# Signs first, then the oxygen position: an inverse problem in rutile

A diffraction intensity gives the magnitude of a structure factor and hides its phase. In a centrosymmetric crystal with the origin on an inversion centre, the hidden phase is a sign. Here you recover signs from inequalities, then use the signed amplitudes to locate an atom.

## 1. The model and the data

Rutile, TiO₂, is tetragonal. In fractional coordinates its atoms lie at

- Ti: $(0,0,0)$ and $(\tfrac12,\tfrac12,\tfrac12)$
- O: $\pm(u,u,0)$ and $\pm(\tfrac12+u,\tfrac12-u,\tfrac12)$, with $0<u<\tfrac12$

The unitary structure factor is

$$U(\mathbf h)=\sum_j n_j e^{2\pi i\mathbf h\cdot\mathbf r_j},\qquad n_j\ge 0,\quad \sum_j n_j=1 .$$

We assume X-ray scattering by atoms at rest whose form factors are positive and share one angular shape. The weights $n_j$ are then the same for every reflection. Let $q$ be the total weight of the four oxygen atoms. The unknowns are $u$ and $q$.

These magnitudes, on an absolute scale, were made for the exercise and rounded as data are:

| Reflection | Magnitude of $U$ |
|---|---|
| 110 | 0.627 |
| 220 | 0.829 |
| 200 | 0.255 |
| 400 | 0.658 |
| 101 | 0.436 |

Their errors are taken as independent, each with standard deviation $\sigma=$ 0.003.

**Predict:** what does the sum over atoms become when $h+k+l$ is even?

Both titanium atoms scatter in phase, and each oxygen pair gives a cosine:

$$U(hkl)=1-q+\frac q2\left[\cos 2\pi(h+k)u+\cos 2\pi(h-k)u\right]. \tag{1}$$

This value is unchanged when $k\to-k$ or when $h$ and $k$ are exchanged. When $h+k+l$ is odd, the titanium terms cancel and the second cosine changes sign, so $U(100)=0$.

## 2. Two inequalities

With an inversion centre at the origin, $U(\mathbf h)=\sum_j n_j\cos 2\pi\mathbf h\cdot\mathbf r_j$.

**Predict:** split each term into $\sqrt{n_j}$ and $\sqrt{n_j}\cos 2\pi\mathbf h\cdot\mathbf r_j$. What does the Cauchy-Schwarz inequality give?

Since $\cos^2 x=(1+\cos 2x)/2$,

$$U(\mathbf h)^2\le\sum_j n_j\cos^2 2\pi\mathbf h\cdot\mathbf r_j=\frac{1+U(2\mathbf h)}2. \tag{2}$$

If $U(2\mathbf h)$ were negative, the right side would be $[1-|U(2\mathbf h)|]/2$. Hence $U(2\mathbf h)$ must be positive whenever $U(\mathbf h)^2>[1-|U(2\mathbf h)|]/2$.

For two reflections, write the sum of cosines as a product:

$$U(\mathbf h)+U(\mathbf k)=2\sum_j n_j\cos\pi(\mathbf h+\mathbf k)\cdot\mathbf r_j\,\cos\pi(\mathbf h-\mathbf k)\cdot\mathbf r_j .$$

Cauchy-Schwarz now bounds its square. The difference $U(\mathbf h)-U(\mathbf k)$ gives a product of sines, with $\sin^2x=(1-\cos2x)/2$. Together,

$$[U(\mathbf h)\pm U(\mathbf k)]^2\le[1\pm U(\mathbf h+\mathbf k)][1\pm U(\mathbf h-\mathbf k)], \tag{3}$$

with all upper or all lower signs. Results (2) and (3) are the Harker-Kasper inequalities for an inversion centre.

## 3. Find the signs

Start with (2) and $\mathbf h=(110)$. The square is 0.393, while a negative $U(220)$ would allow at most 0.0855. So $U(220)>0$.

**Predict:** does (2) also settle 400, using 200?

No. The square of $U(200)$ is 0.0650, below the threshold 0.171. Nor does (2) settle 200, because $U(100)=0$.

Now try (3) with $\mathbf h=(m,m,0)$, $\mathbf k=(m,-m,0)$ and the upper signs. By the symmetry of (1), the two amplitudes on the left are equal, and so are the two factors on the right. Since $1+U\ge0$, the square root gives

$$2|U(mm0)|\le 1+U(2m,0,0). \tag{4}$$

- For $m=1$, the left side is 1.25. A negative $U(200)$ would make the right side 0.745, so $U(200)>0$.
- For $m=2$, the left side is 1.66. A negative $U(400)$ would make the right side 0.342, so $U(400)>0$.

Could data errors overturn these decisions? The violation caused by a wrong sign is $2|U(mm0)|+|U(2m,0,0)|-1$, with standard error $\sqrt5\,\sigma=$ 0.0067. The smaller violation is 0.509, which is 76 standard errors.

There is also a consistency check. Equation (1) gives

$$2U(mm0)=2-q+q\cos(m\cdot4\pi u)=1+U(2m,0,0),$$

so this model satisfies (4) with equality. The data give 0.254 against 0.255 for $m=1$, and 0.658 against 0.658 for $m=2$. Both pairs agree within $\sqrt5\,\sigma$.

## 4. Find the parameters

Define $X=1-U(200)$ and $Y=1-U(400)$. From (1),

$$X=q(1-\cos4\pi u),\qquad Y=q(1-\cos8\pi u).$$

**Predict:** which combination removes $q$?

Take the ratio. Since $1-\cos2x=2(1-\cos x)(1+\cos x)$, we have $Y/X=2(1+\cos4\pi u)$, and therefore

$$\cos4\pi u=\frac{Y}{2X}-1,\qquad q=\frac{2X^2}{4X-Y}. \tag{5}$$

The data give $\cos4\pi u=$ −0.770 and $q=$ 0.4208.

The cosine leaves two positions between 0 and $\tfrac12$: $u=$ 0.1950 and $u=$ 0.3050. Their sum is $\tfrac12$.

**Predict:** why can 101 separate them?

Equation (1) gives $U(101)=1-q+q\cos2\pi u$, and replacing $u$ by $\tfrac12-u$ reverses this cosine. The smaller $u$ predicts 0.722 and the larger predicts 0.437; the measured magnitude is 0.436. The larger $u$ agrees within $\sigma$.

For the smaller $u$, the prediction is $1-q+q\sqrt{Y/(4X)}$. Linear propagation of the errors in $X$ and $Y$ gives it a standard error of 0.0013, while it misses the datum by 0.286. We reject it.

The curves for 200 and 400 each have the same height at both candidate positions, whereas the curve for 101 meets its measured magnitude only near the larger one. All three curves show (1) as a function of $u$, with $q$ held fixed at 0.4208. The vertical lines mark the two candidates, and the horizontal line marks the measured magnitude of 101.

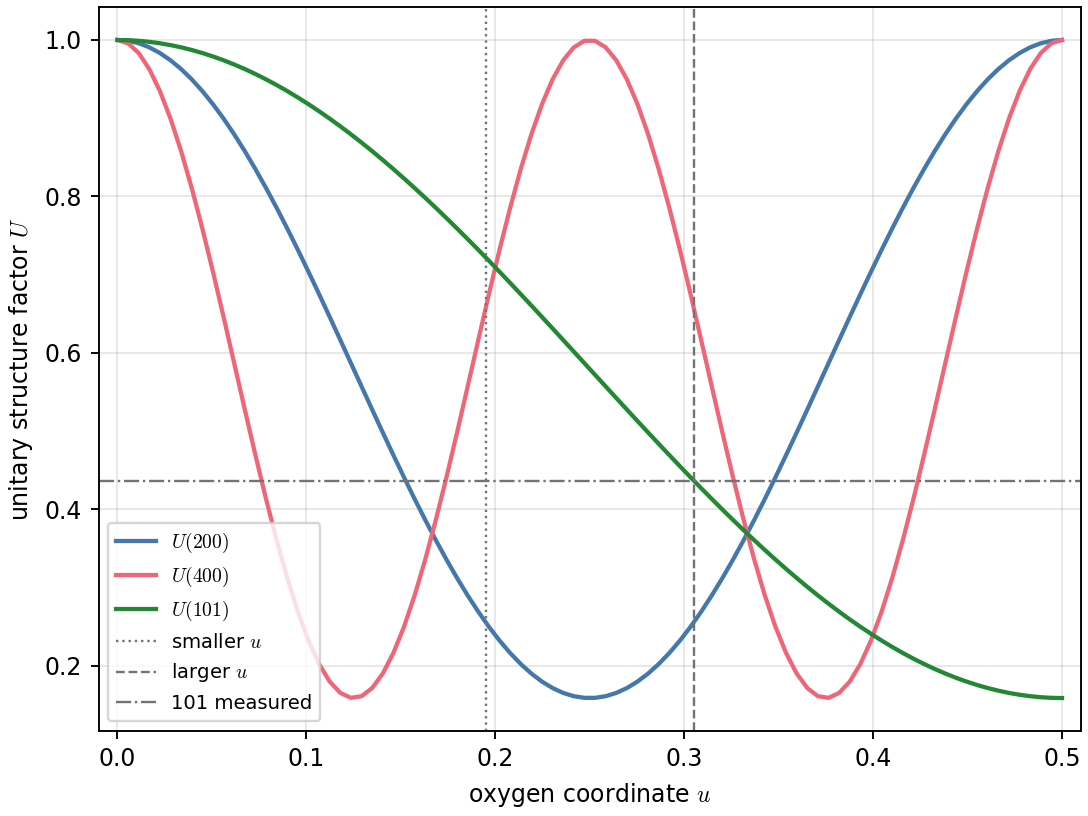

## 5. Carry the errors through

The signs are fixed, so $X$ and $Y$ inherit the independent errors $\sigma$.

**Predict:** where will $u$ be sensitive to small errors?

Differentiate the first part of (5):

$$-4\pi\sin(4\pi u)\,du=\frac{dY}{2X}-\frac{Y\,dX}{2X^2}.$$

Adding the independent contributions in quadrature gives, to first order,

$$\sigma_u=\frac{\sigma\sqrt{X^2+Y^2}}{8\pi X^2|\sin4\pi u|}. \tag{6}$$

Since $\sqrt{X^2+Y^2}\ge X$ and $X\le2q$, this gives $\sigma_u\ge\sigma/(16\pi q|\sin4\pi u|)$. At fixed $q$ and $\sigma$, $\sigma_u$ therefore grows without limit as $\sin4\pi u\to0$. For the weight,

$$\frac{\partial q}{\partial X}=\frac{4X(2X-Y)}{(4X-Y)^2},\qquad \frac{\partial q}{\partial Y}=\frac{2X^2}{(4X-Y)^2},$$

$$\sigma_q=\frac{2X\sigma\sqrt{4(2X-Y)^2+X^2}}{(4X-Y)^2}. \tag{7}$$

The inferred parameters are

- $u=$ 0.3050 with standard error 2.8 × 10⁻⁴
- $q=$ 0.4208 with standard error 0.0016

Compare a sign error. Taking $U(200)$ as negative in (5), on the same branch, gives $u=$ 0.2920. The shift is 47 times $\sigma_u$.

## 6. Turn the coordinate into a distance

**Predict:** how far is the oxygen at $(u,u,0)$ from the titanium at the origin?

The distance is $d=\sqrt2\,au$. With the compiled value $a=$ 4.59308 Å (295 K, Burdett 1987) held fixed, $d=$ 1.98 Å and $\sigma_d=\sqrt2\,a\sigma_u=$ 0.0018 Å. This distance belongs to the model, since $u$ came from made-up amplitudes.

**Check your answer:** the data were calculated from (1) with $u=$ 0.305 and $q=8/19\approx$ 0.4211, then rounded to three decimals. Both inferred parameters lie within one standard error of these values.